\section*{Equal peaks from one inversion charge}

\textbf{Lecturer.} Take a model capacitor: an Al$_2$O$_3$ gate oxide on n-type In$_{0.53}$Ga$_{0.47}$As at 300~K, biased so that a sheet of holes lies at the oxide interface. Let $C_{\mathrm{ox}}$ be the oxide capacitance, $C_D$ the depletion capacitance and $G_I$ the conductance that supplies holes to the sheet, all per area, positive and independent of frequency at the fixed bias. The claim is that $G/\omega$ and $-\omega\,dC/d\omega$ peak at the same angular frequency and with the same height:
\begin{equation}
\omega_p=\frac{G_I}{C_{\mathrm{ox}}+C_D},\qquad
H=\frac{C_{\mathrm{ox}}^2}{2(C_{\mathrm{ox}}+C_D)} .
\end{equation}

\textbf{Student.} One curve is a loss and the other is a slope. Why should they have the same height?

\textbf{Lecturer.} Because the model has a single internal variable, the sheet charge $q$. Apply a small gate voltage $v\,e^{i\omega t}$ and let $u\,e^{i\omega t}$ be the interface potential, both measured from the semiconductor bulk. Leakage through the oxide, series resistance and interface traps are left out. Gauss's law across the sheet gives
\begin{equation}
q=C_D u-C_{\mathrm{ox}}(v-u).
\end{equation}
I also assume that the sheet takes up charge without a voltage drop of its own, so the full $u$ drives the supply current. Charge conservation then reads
\begin{equation}
i\omega q=-G_I u .
\end{equation}

\textbf{Student.} So far I see no peak, and no characteristic frequency.

\textbf{Lecturer.} Ground the gate, $v=0$, and follow the charge in time. Then $q=(C_{\mathrm{ox}}+C_D)u$, and conservation becomes
\begin{equation}
\frac{dq}{dt}=-\frac{G_I}{C_{\mathrm{ox}}+C_D}\,q .
\end{equation}
The decay rate is $\omega_p$. Both capacitances enter because, with the gate grounded, both hold the sheet's charge.

\textbf{Student.} And with the gate driven?

\textbf{Lecturer.} Eliminate $q$ from the two equations:
\begin{equation}
i\omega C_{\mathrm{ox}}(v-u)=(G_I+i\omega C_D)\,u .
\end{equation}
This is the oxide capacitor in series with a parallel pair, $G_I$ and $C_D$. Write the terminal admittance as $Y=G+i\omega C$, so that $G$ is the conductance at the terminals and $G_I$ the one inside. Dividing by $i\omega$ gives a complex capacitance:
\begin{equation}
\frac{Y}{i\omega}=C-\frac{iG}{\omega}
=C_{\mathrm{hf}}+\frac{\Delta}{1+ix},\qquad x=\frac{\omega}{\omega_p},
\end{equation}
with
\begin{equation}
C_{\mathrm{hf}}=\frac{C_{\mathrm{ox}}C_D}{C_{\mathrm{ox}}+C_D},\qquad
\Delta=C_{\mathrm{ox}}-C_{\mathrm{hf}}=\frac{C_{\mathrm{ox}}^2}{C_{\mathrm{ox}}+C_D}.
\end{equation}
The capacitance runs from $C_{\mathrm{ox}}$ at low frequency to $C_{\mathrm{hf}}$ at high frequency.

\textbf{Student.} Let me separate the parts. I get
\begin{equation}
C=C_{\mathrm{hf}}+\frac{\Delta}{1+x^2},\qquad
\frac{G}{\omega}=\Delta\,\frac{x}{1+x^2},\qquad
-\omega\frac{dC}{d\omega}=\Delta\,\frac{2x^2}{(1+x^2)^2}.
\end{equation}
These are two different functions.

\textbf{Lecturer.} They are different functions of $x$, but both are functions of one quantity. Set $s=x/(1+x^2)$. Then
\begin{equation}
\frac{G}{\omega}=\Delta\,s,\qquad
-\omega\frac{dC}{d\omega}=2\Delta\,s^2 .
\end{equation}
Since $(x-1)^2\ge 0$, we have $s\le 1/2$, with equality at $x=1$ alone. Both expressions increase with $s$ for $s>0$, so both peak at $x=1$. Their heights are $\Delta/2$ and $2\Delta/4$, which are the same number, $H$. That proves the claim for all positive $G_I$, $C_{\mathrm{ox}}$ and $C_D$.

\textbf{Student.} I would like to see numbers.

\textbf{Lecturer.} Assume $C_{\mathrm{ox}}=1~\mu\mathrm{F\,cm^{-2}}$, $C_D=0.25~\mu\mathrm{F\,cm^{-2}}$ and $G_I=20~\mathrm{mS\,cm^{-2}}$. The peak lies at $\omega_p=16~\mathrm{ms^{-1}}$, that is, at an ordinary frequency $\omega_p/2\pi=2.55$~kHz. The high-frequency capacitance is $C_{\mathrm{hf}}=0.200~\mu\mathrm{F\,cm^{-2}}$, and the common height is $H=0.400~\mu\mathrm{F\,cm^{-2}}$. Around the peak the closed forms give, in $\mu\mathrm{F\,cm^{-2}}$:

\begin{center}
\begin{tabular}{cccc}
$\omega/\omega_p$ & $C$ & $G/\omega$ & $-\omega\,dC/d\omega$\\
\hline
$1/2$ & 0.840 & 0.320 & 0.256\\
$1$ & 0.600 & 0.400 & 0.400\\
$2$ & 0.360 & 0.320 & 0.256
\end{tabular}
\end{center}

The curves touch at the peak. On either side the slope curve is lower, because $2s^2<s$ whenever $0<s<1/2$.

The slope peak is the narrower of the two, though both curves are symmetric about $\omega_p$ on a logarithmic frequency axis. The plot shows $G/\omega$ and $-\omega\,dC/d\omega$ against $\omega/\omega_p$, with $C_{\mathrm{ox}}=1~\mu\mathrm{F\,cm^{-2}}$ and $C_D=0.25~\mu\mathrm{F\,cm^{-2}}$ held fixed.

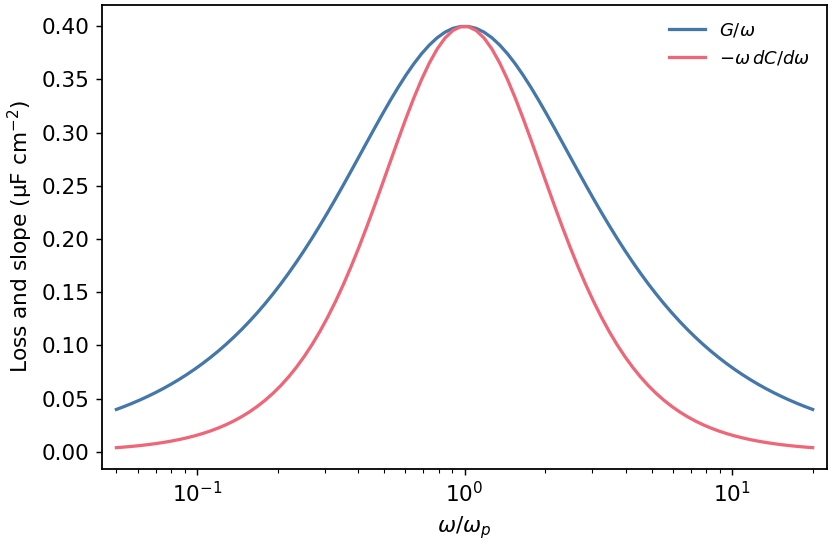

\textbf{Student.} Why multiply the derivative by $\omega$? I could plot $-dC/d\omega$ directly.

\textbf{Lecturer.} Then the peak moves. That derivative is proportional to $x/(1+x^2)^2$, and setting its own derivative to zero gives
\begin{equation}
1+x^2-4x^2=0,\qquad x=\frac{1}{\sqrt3}.
\end{equation}
The factor $\omega$ turns the slope into one against $\ln\omega$. If you plot against $\log_{10}\omega$, the slope is larger by $\ln 10=2.30$. Here the peak slope would be 0.921~$\mu\mathrm{F\,cm^{-2}}$ per decade, and you must divide by $\ln 10$ before comparing heights.

\textbf{Student.} Now my main objection. The equality of the peaks follows from one charge relaxing at one rate. A trap level could do the same.

\textbf{Lecturer.} Correct, so let us test it. Replace the supply branch by $G_I$ in series with a finite capacitance $C_s$. This represents a single trap level that exchanges carriers with one band through the conductance $G_I$ and stores charge in $C_s$. The complex capacitance becomes
\begin{equation}
\frac{Y}{i\omega}=C_{\mathrm{hf}}+\frac{\Delta_s}{1+i\omega\tau_s},\qquad
\Delta_s=\Delta\,\frac{C_s}{C_{\mathrm{ox}}+C_D+C_s},
\end{equation}
\begin{equation}
\frac{1}{\tau_s}=G_I\left(\frac{1}{C_{\mathrm{ox}}+C_D}+\frac{1}{C_s}\right).
\end{equation}
It has the same form as before, so the two peaks again coincide and again have equal heights.

\textbf{Student.} Then equality does not prove inversion.

\textbf{Lecturer.} It does not. The value of the height adds a test for a finite $C_s$. With finite $C_s$ the common height is
\begin{equation}
H_s=H\,\frac{C_s}{C_{\mathrm{ox}}+C_D+C_s}<H .
\end{equation}
For an assumed $C_s=5~\mu\mathrm{F\,cm^{-2}}$ it is 0.320~$\mu\mathrm{F\,cm^{-2}}$, and the peak moves to $1/\tau_s=20~\mathrm{ms^{-1}}$. As $C_s\to\infty$, both values return to those of the inversion model.

\textbf{Student.} To use that, I need $H$ without knowing $G_I$.

\textbf{Lecturer.} You have it from the two capacitances:
\begin{equation}
H=\frac{C_{\mathrm{ox}}-C_{\mathrm{hf}}}{2}.
\end{equation}
Take $C_{\mathrm{ox}}$ from an independent determination and $C_{\mathrm{hf}}$ from the high-frequency limit. Within this family of circuits, the full height $H$ excludes every finite $C_s$. A height close to $H$ sets a lower bound on $C_s$, since $H_s/H$ rises with $C_s$.

\textbf{Student.} Suppose instead that the heights differ. May I conclude that there is no inversion?

\textbf{Lecturer.} Let us compare with a more general response. Suppose the capacitor has finitely many relaxations with positive weights $\Delta_k$ and times $\tau_k$:
\begin{equation}
\frac{Y}{i\omega}=C_{\mathrm{hf}}+\sum_k\frac{\Delta_k}{1+i\omega\tau_k}.
\end{equation}
With $s_k=\omega\tau_k/(1+\omega^2\tau_k^2)\le 1/2$, each term obeys $2s_k^2\le s_k$. Therefore, at every positive frequency,
\begin{equation}
-\omega\frac{dC}{d\omega}=\sum_k 2\Delta_k s_k^2
\;\le\;\sum_k\Delta_k s_k=\frac{G}{\omega}.
\end{equation}
Evaluate this at the frequency where the left side is largest. The slope peak cannot exceed the loss peak. Equal peak heights require $s_k=1/2$ for every $k$ at that frequency, so all the $\tau_k$ must be equal. Conversely, if they are equal, the sum is one relaxation and the heights agree.

\textbf{Student.} So the comparison of heights tests for a single relaxation time. Can true inversion fail it?

\textbf{Lecturer.} Yes. Divide the gate into two patches of equal area with no lateral current between them. Both have the same $C_{\mathrm{ox}}$ and $C_D$, but their supply conductances are $\sqrt3\,G_I$ and $G_I/\sqrt3$. Both patches are inverted. Put $\Omega=\omega/\omega_p$, $z=\Omega+1/\Omega\ge2$ and $r=4/(3z^2+4)\le1/4$. Averaging the two patch responses gives
\begin{equation}
\frac{G}{\omega}=\Delta\,\frac{\sqrt3}{2}\,zr,\qquad
-\omega\frac{dC}{d\omega}=\Delta\left(\frac52 r-4r^2\right).
\end{equation}

\textbf{Student.} Where are the maxima? Two patches might give two peaks.

\textbf{Lecturer.} They do not at this ratio. The product $zr=4/(3z+4/z)$ falls as $z$ grows from 2, because $3-4/z^2>0$. The second bracket rises with $r$ up to $r=1/4$, because its derivative $5/2-8r$ is at least $1/2$. Both maxima therefore sit at $z=2$, which is $\omega=\omega_p$, with heights
\begin{equation}
\left(\frac{G}{\omega}\right)_{\max}=\frac{\sqrt3}{4}\Delta,\qquad
\left(-\omega\frac{dC}{d\omega}\right)_{\max}=\frac38\Delta .
\end{equation}
For our parameters they are 0.346 and 0.300~$\mu\mathrm{F\,cm^{-2}}$. The peaks coincide in frequency but not in height.

\textbf{Student.} Then I should read the test in two steps. Equal heights establish one relaxation time, within the class of positive relaxations. The height $(C_{\mathrm{ox}}-C_{\mathrm{hf}})/2$ then shows that no finite storage capacitance limits the response.

\textbf{Lecturer.} That is what the circuit can establish. Together, the two findings are what a uniform hole sheet with one supply conductance requires. Once they hold, the peak frequency gives the supply conductance:
\begin{equation}
G_I=\omega_p\,(C_{\mathrm{ox}}+C_D).
\end{equation}